## Closing force of an uneven bump array: scaling and limits

### Model and closing condition

Let $N$ gold bumps stand on a rigid base and face a rigid die with aluminium pads of equal thickness. The die stays parallel to the base. The undeformed heights are

$$h_i=h_0+s z_i ,$$

where the $z_i$ are independent standard normal variables and $s$ is the standard deviation of height. Each bump and its pad act as one spring of stiffness $k$, equal for all sites. A spring pushes when compressed and exerts no force when open. Compression and compressive force are counted positive.

Let $y$ be the height of the pad plane before local deformation. The total force is

$$F(y)=k\sum_{i=1}^{N}\max(h_i-y,0).$$

The array is called closed when the shortest bump has a prescribed compression $\delta\ge 0$; $\delta=0$ is first touch. Then $y=h_{\min}-\delta$, every term in the sum is nonnegative, and

$$F_c=k\sum_i(h_i-h_{\min}+\delta)=Nk(\bar h-h_{\min}+\delta),$$

with $\bar h$ the sample mean. Let $m_N$ be the mean of the largest of $N$ standard normals. By the symmetry of the normal density, the mean of $h_{\min}$ is $h_0-s m_N$. Hence

$$\boxed{\langle F_c\rangle=Nk\,(s\,m_N+\delta)}$$

At first touch this reduces to $Nksm_N$. The same symmetry makes the mean compression of the tallest bump $2sm_N+\delta$.

### Dimensional analysis

The quantities $F_c,k,s,\delta,N$ involve two independent dimensions, force and length. Three dimensionless groups remain, so

$$\frac{\langle F_c\rangle}{ks}=G\!\left(N,\frac{\delta}{s}\right),\qquad G=N\left(m_N+\frac{\delta}{s}\right).$$

Dimensional analysis fixes the factor $ks$; the statistics of the shortest bump supply $m_N$. At fixed $N$ and $\delta/s$, the force is proportional to $k$ and to $s$.

Write $\varphi(x)=e^{-x^2/2}/\sqrt{2\pi}$, let $\Phi$ be the normal distribution function, and let $Q=1-\Phi$. The largest variable has distribution function $\Phi^N$. Integrating its upper and lower tails gives

$$m_N=\int_0^\infty\left[1-\Phi(x)^N-\Phi(-x)^N\right]dx .$$

### Few bumps and many bumps

**Small $N$.** One bump has $m_1=0$. For two, the maximum exceeds the sample mean by $|z_1-z_2|/2$. The difference has variance 2 and mean absolute value $2/\sqrt\pi$, so $m_2=1/\sqrt\pi$. For three, the range is half the sum of the three pairwise absolute differences. Its mean is $3/\sqrt\pi=2m_3$, hence $m_3=3/(2\sqrt\pi)$. Thus the first-touch force rises from zero to $2ks/\sqrt\pi$ and then to $9ks/(2\sqrt\pi)$.

**An upper bound.** Let $M$ be the largest $z_i$. For $t>0$, Jensen's inequality and a sum over all bumps give

$$e^{t m_N}\le\langle e^{tM}\rangle\le N e^{t^2/2}.$$

For $N\ge2$, choosing $t=L$ with $L=\sqrt{2\ln N}$ yields $m_N\le L$.

**Large $N$.** Substituting $z=u+y/u$ in the normal tail gives

$$Q(u)=\frac{\varphi(u)}{u}\int_0^\infty e^{-y-y^2/(2u^2)}dy
=\frac{\varphi(u)}{u}\left(1-\frac1{u^2}+\cdots\right).$$

Define $v_N$ by $NQ(v_N)=1$. The tail formula then gives $NQ(v_N+y/v_N)\to e^{-y}$, and therefore

$$P\!\left(M\le v_N+\frac y{v_N}\right)\to \exp(-e^{-y}).$$

This Gumbel law has mean $\gamma$, Euler's constant, and variance $\pi^2/6$. All moments of a normal variable are finite, so Pickands's theorem on moments of extremes permits the limit to be taken in the mean and variance. Thus $m_N=v_N+\gamma/v_N+o(1/v_N)$.

Taking the logarithm of $NQ(v_N)=1$ gives

$$v_N^2+2\ln v_N+\ln(2\pi)=2\ln N+o(1).$$

To leading order $v_N=L$. Inserting this into the logarithm and expanding the square root produces

$$m_N=L-\frac{\ln\ln N+\ln(4\pi)-2\gamma}{2L}+o(1/L).$$

| $N$ | $m_N$ from the integral | Leading term $L$ | With first correction |
|---:|---:|---:|---:|
| 10 | 1.539 | 2.146 | 1.631 |
| 100 | 2.508 | 3.035 | 2.556 |
| 10000 | 3.852 | 4.292 | 3.873 |
| 100000 | 4.384 | 4.799 | 4.400 |

A crossover to the leading logarithmic law can be defined by a first correction equal to one tenth of $L$:

$$\frac{\ln\ln N+\ln(4\pi)-2\gamma}{4\ln N}=\frac1{10}.$$

Its large-$N$ root is $N=$ 7400. An array of 10000 bumps lies above this crossover. Multiplying $N$ by a fixed factor $a$ raises $m_N$ by $\ln a/L$ to leading order, while the prefactor $N$ in the force grows by $a$.

The plot below shows $m_N$ from the integral against the number of bumps, together with the leading term $L$ and the form with the first correction. The leading term stays visibly above the integral over the whole range, while the corrected form closes in on it as $N$ grows. The vertical line marks the crossover at $N=$ 7400, beyond which the first correction is less than one tenth of $L$.

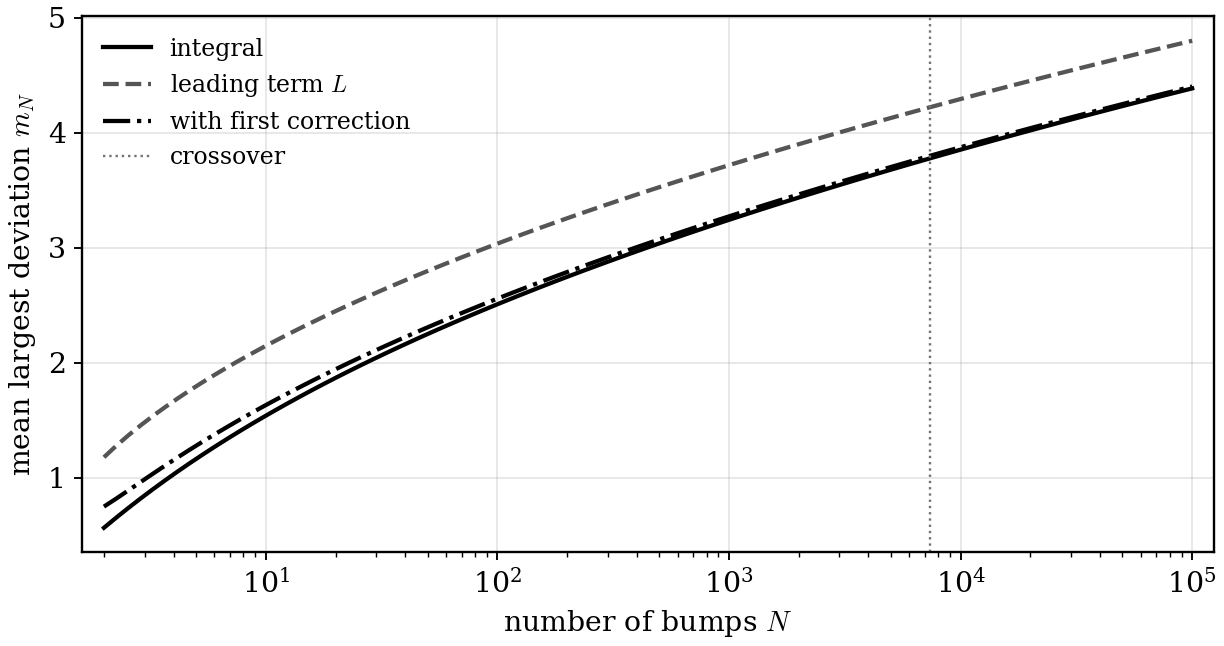

### Small and large height scatter

The two parts of the closing force are equal at

$$s_\times=\frac{\delta}{m_N}.$$

For $s\ll s_\times$, the prescribed compression dominates:

$$\langle F_c\rangle=Nk\delta\left(1+\frac{s m_N}{\delta}\right).$$

For $s\gg s_\times$, unevenness dominates:

$$\langle F_c\rangle=Nksm_N\left(1+\frac{\delta}{s m_N}\right).$$

Read at fixed $s$, the same relation places the crossover in compression at $\delta_\times=s m_N$. Read at fixed $\delta/s$, it gives a crossover in bump number, $m_N=\delta/s$. Since $m_N\le L$, this crossover cannot occur below $N=\exp[\delta^2/(2s^2)]$.

### Soft bumps and soft pads

The stiffness contains a further length ratio. Take each bump as a gold column of height $H$ and cross-section $A$, with a cube axis along the load and free sides. Setting the two lateral stresses to zero in the cubic elastic law gives Young's modulus

$$Y=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}.$$

Take the loaded part of the pad as an aluminium layer of thickness $t$ and the same area $A$, also with a cube axis along the load. Its lateral strain is zero, so its modulus is $C=C_{11}^{\mathrm{Al}}$. With uniform stress, the compliances add:

$$\frac1k=\frac1A\left(\frac HY+\frac tC\right),\qquad
k=\frac{YA/H}{1+t/t_\times},\qquad t_\times=\frac{HC}{Y}.$$

The limits with their first corrections are

$$k\simeq\frac{YA}{H}\left(1-\frac t{t_\times}\right)\quad(t\ll t_\times),$$

$$k\simeq\frac{CA}{t}\left(1-\frac{t_\times}{t}\right)\quad(t\gg t_\times).$$

In the first limit the closing force is set by the bump stiffness and is independent of $t$ to leading order. In the second it falls as $1/t$. At $t=t_\times$ bump and pad share the compression equally.

### Forces below closure

Place the die at $y=h_0-sv$. A bump with deviation $z$ is compressed by $s(z+v)$ if $z>-v$. Averaging gives

$$\frac{\langle F\rangle}{Nks}=\psi(v)=\int_{-v}^{\infty}(z+v)\varphi(z)\,dz=v\Phi(v)+\varphi(v),$$

and the mean number of open bumps is $NQ(v)$. The identity $\psi(v)=v+\psi(-v)$ connects light and heavy loading. For large $u$, the substitution $z=u+y/u$ gives

$$\psi(-u)=\frac{\varphi(u)}{u^2}\int_0^\infty y\,e^{-y-y^2/(2u^2)}dy
=\frac{\varphi(u)}{u^2}\left(1-\frac3{u^2}+\cdots\right).$$

- **Light load, $v=-u$:** the mean number of touching bumps is $NQ(u)\simeq N\varphi(u)/u$. The ratio of mean force to this number tends to $ks/u$.
- **Heavy load, $v\gg1$:** the mean force is $Nks[v+\varphi(v)/v^2+\cdots]$, and the mean number of open bumps is approximately $N\varphi(v)/v$.
- **Crossover, $v=0$:** half the bumps touch on average, and $\langle F\rangle=Nks/\sqrt{2\pi}$.

A second crossover, to full closure, lies at $v=v_N$, where one open bump remains on average.

### Scatter between arrays

For independent normal variables, the sample mean is independent of the deviations from it. Writing the maximum as the sample mean plus its own deviation therefore gives

$$\operatorname{Var}(F_c)=N^2k^2s^2\left[\operatorname{Var}(M)-\frac1N\right].$$

The constant compression $\delta$ drops out. At large $N$ the Gumbel variance gives a standard deviation $\sigma_F\simeq Nks\,\pi/(\sqrt6L)$. At first touch, the relative scatter consequently falls as $\pi/(2\sqrt6\ln N)$.

### Numbers for 10000 gold bumps on aluminium pads

The elastic constants are compiled room-temperature values listed by D. N. Blaschke: $C_{11}=$ 192.44 GPa and $C_{12}=$ 162.98 GPa for Au, and $C_{11}=$ 106.75 GPa for Al. The assumed bump height and diameter are 15 µm and 20 µm. The pad thickness is assumed to be 1 µm, the height deviation 10 nm, and the prescribed compression 20 nm. The forces below are those of this model.

| Quantity | Value |
|---|---:|
| Young's modulus $Y$ of the gold column | 43.0 GPa |
| Stiffness $k$ of one bump and pad | 0.876 N/µm |
| Pad-thickness crossover $t_\times$ | 37.3 µm |
| Height-scatter crossover $s_\times$ | 5.19 nm |
| Compression crossover $\delta_\times$ | 38.5 nm |
| Mean force at first touch, $\delta=0$ | 338 N |
| Mean force with prescribed compression | 513 N |
| Mean closing force per bump, with $\delta$ | 51.3 mN |
| Standard deviation of closing force | 26.6 N |
| Mean compression of tallest bump, with $\delta$ | 97.0 nm |

The pad is thinner than $t_\times$, so the bump supplies the larger part of the compliance. The height deviation exceeds $s_\times$, so unevenness supplies the larger part of the force. At the same $\delta/s$, the bump-number crossover lies between $N=$ 27 and $N=$ 28; the lower bound from $L$ is 7.39.

Replacing $m_N$ by $L$ would give a first-touch force of 376 N. Including the first logarithmic correction gives 339 N, closer to the value from the integral.

Finally, set the die position so that the mean force is half the mean first-touch closing force. Solving $\psi(v)=m_N/2$ gives $v=$ 1.92, with 277 bumps open on average. The other half of the force closes this remaining 2.77 % of the array.